# Preheat threshold for explosive crystallisation through a melt layer

**On the claim.** A thin liquid layer runs through an amorphous film and leaves crystal behind it. If the front is steady and planar and loses no heat, the crystal is left at

$$T_f=T_0+\frac{H}{c},\qquad\text{and a self-sustained layer requires}\qquad T_0>T_{al}-\frac{H}{c}.$$

Here $T_0$ is the preheat temperature, $T_{al}$ the melting temperature of the amorphous solid, and $c$ the constant molar heat capacity shared by both solids. $H$ is the molar enthalpy of the amorphous solid minus that of the crystal at the same temperature. Because $c$ is shared, $H$ does not depend on temperature.

**On "no heat loss" above a heated plate.** The glass plate sets $T_0$ before the front arrives. While the front passes, no heat crosses the film's two faces. Pressure is constant, kinetic energy is left out, and the amorphous solid stays amorphous until it melts.

**On the numbers.** A model film stands for amorphous germanium on glass. Its assumed parameters are $c=$ 25 J/(mol K), $H=$ 11 kJ/mol, a liquid-to-crystal latent heat $L=$ 35 kJ/mol, $T_{al}=$ 950 K and a crystal melting temperature $T_{cl}=$ 1200 K. The model liquid is also assigned the heat capacity $c$, so $L$ does not depend on temperature. All numerical results below belong to this model.

## A wrong attempt

> **Wrong from its second step on.**
>
> 1. Each mole that crystallises releases the latent heat $L$.
> 2. No heat is lost, so all of $L$ goes into warming the solid from $T_0$ to $T_f$: $c\,(T_f-T_0)=L$.
> 3. The crystal must be hotter than $T_{al}$ to keep the melt layer alive, so $T_0>T_{al}-L/c$.
>
> For the model film this "threshold" is −450 K.

**On the symptom.** The threshold lies below absolute zero, so the attempt would let the front run at every preheat temperature. On a plate at 550 K it would leave crystal at 1950 K, which is above $T_{cl}$. Crystal cannot grow from its own melt at that temperature.

A second check needs no material values. Replace the amorphous film by crystal, so that $H=0$. The attempt then lets a crystal melt, refreeze and come out hotter by $L/c$, although no heat was supplied. This contradicts the first law.

**On the faulty line.** It is step 2. The latent heat is indeed released at the back of the layer, but the front of the layer must melt amorphous solid. In the model film that melting absorbs $L-H$ per mole. The net source is therefore

$$L-(L-H)=H.$$

## The mended derivation

**On the frame.** Let the front move towards $+x$, and let $x$ be measured in the frame that moves with it. Crystal fills $x<0$, liquid $0<x<w$, and amorphous solid $x>w$. Material crosses this frame towards $-x$ with a molar flux $j>0$, which mass conservation makes equal in all three phases. With molar enthalpy $h$ and thermal conductivity $\kappa$, constant within each phase, the energy flux towards $+x$ is the same at every $x$:

$$-\kappa\frac{dT}{dx}-jh=-j\,h_a(T_0).$$

The right side is its value far ahead, where the film is amorphous, at $T_0$ and free of gradients. The subscripts $a$, $c$ and $l$ denote amorphous solid, crystal and liquid.

**On "the crystal is left at $T_0+H/c$".** Define $T_f$ by $h_c(T_f)=h_a(T_0)$. Since $h_a(T_0)=h_c(T_0)+H$, this gives $c\,(T_f-T_0)=H$. In the crystal the flux equation becomes

$$\kappa_c\frac{dT}{dx}=-jc\,(T-T_f),\qquad T-T_f=B\,e^{-jcx/\kappa_c}.$$

The exponential grows without bound as $x\to-\infty$, so a bounded temperature requires $B=0$. The whole crystal, including its interface with the liquid, is at $T_f$.

**On why $T_f$ must exceed $T_{al}$.** This step needs the temperature profile in the liquid. Let the liquid have a constant heat capacity $c_l$, and let $L=h_l(T_f)-h_c(T_f)>0$. Then

$$\kappa_l\frac{dT}{dx}=-j\left[L+c_l(T-T_f)\right].$$

With $T(0)=T_f$ the solution is

$$T(x)=T_f-\frac{L}{c_l}\left(1-e^{-x/\ell}\right),\qquad \ell=\frac{\kappa_l}{jc_l}.$$

The temperature falls from the crystallising interface to the melting interface. For any layer of thickness $w>0$, the melting interface is at $T_m=T(w)<T_f$. Amorphous solid melts there only if $T_m\ge T_{al}$. Hence $T_f>T_m\ge T_{al}$, and

$$\boxed{T_0>T_{al}-\frac{H}{c}}$$

**On where the latent heat went.** At the melting interface, the heat arriving through the liquid melts the solid and also warms the amorphous material ahead:

$$j\left[L-c_l(T_f-T_m)\right]=j\,L_m+jc\,(T_m-T_0),$$

where $L_m=h_l(T_m)-h_a(T_m)$. Expressed through the enthalpies at $T_f$,

$$L_m=L-H-(c_l-c)(T_f-T_m).$$

Insert this, and $L$ and $c_l$ both cancel. What remains is $c\,(T_f-T_0)=H$. The latent heat shapes the temperature profile in the liquid, but it does not enter the threshold.

**On the layer at threshold.** Let melting be fast enough that $T_m=T_{al}$. For $0<c_l(T_f-T_{al})<L$ the profile gives

$$\frac{w}{\ell}=-\ln\left[1-\frac{c_l(T_f-T_{al})}{L}\right].$$

As $T_f$ falls to $T_{al}$, this ratio goes to zero. At the threshold no liquid layer of finite relative thickness $w/\ell$ is left.

**On the upper end.** Growth of crystal from the melt requires $T_f<T_{cl}$. The steady front is therefore confined to

$$T_{al}-\frac{H}{c}<T_0<T_{cl}-\frac{H}{c}.$$

For the model film this window runs from 510 K to 760 K.

## The size of the error

The wrong threshold is too low by

$$\left(T_{al}-\frac{H}{c}\right)-\left(T_{al}-\frac{L}{c}\right)=\frac{L-H}{c},$$

which is 960 K in the model film. The temperature rise of the film is overstated by the factor $L/H=$ 3.18.

| Quantity | Wrong source $L$ | Net source $H$ |
|---|---:|---:|
| Temperature rise (K) | 1400 | 440 |
| Preheat threshold (K) | −450 | 510 |
| Crystal left on a plate at 550 K (K) | 1950 | 990 |

**On two plate temperatures.** At 550 K the crystal temperature $T_f$ lies 40 K above $T_{al}$, and the threshold condition is met. With $T_m=T_{al}$ the layer has $w/\ell=$ 0.0290. At 450 K the available heat would bring the crystal to 890 K, which is 60 K short of $T_{al}$. A self-sustained melt layer is then impossible under the stated premises, while the wrong attempt would still predict one.

The net source $H$ and the wrong source $L$ are compared by the crystal temperature that each heat balance gives as the preheat temperature varies, with $c=$ 25 J/(mol K), $H=$ 11 kJ/mol and $L=$ 35 kJ/mol held fixed. The line for $H$ crosses $T_{al}$ at the threshold, 510 K, and $T_{cl}$ at the upper end of the window, 760 K. The line for $L$ lies above both melting temperatures over the whole range shown.

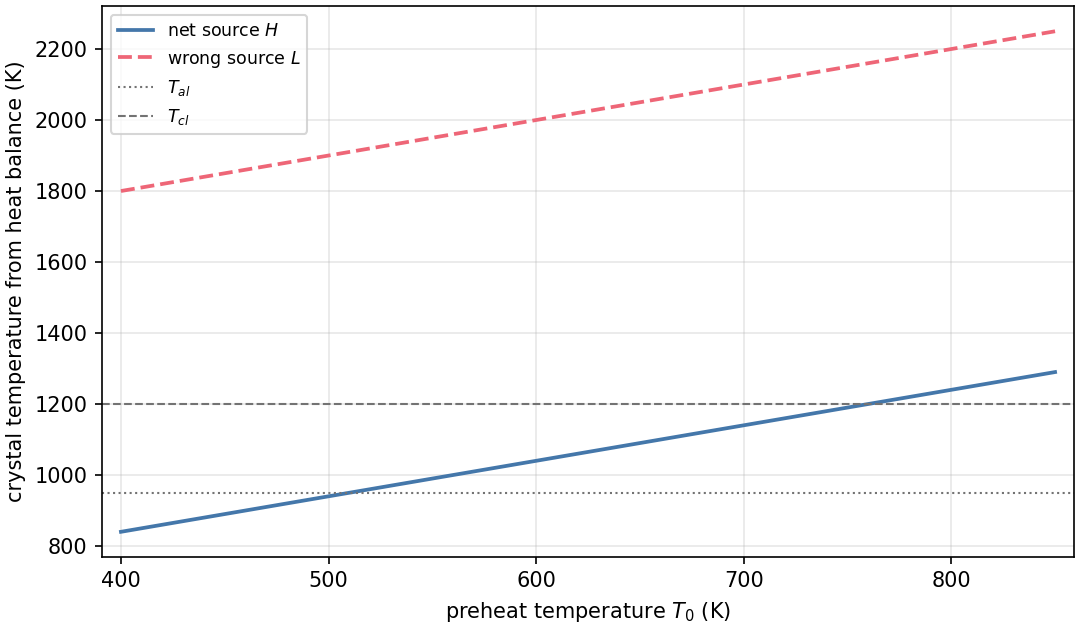

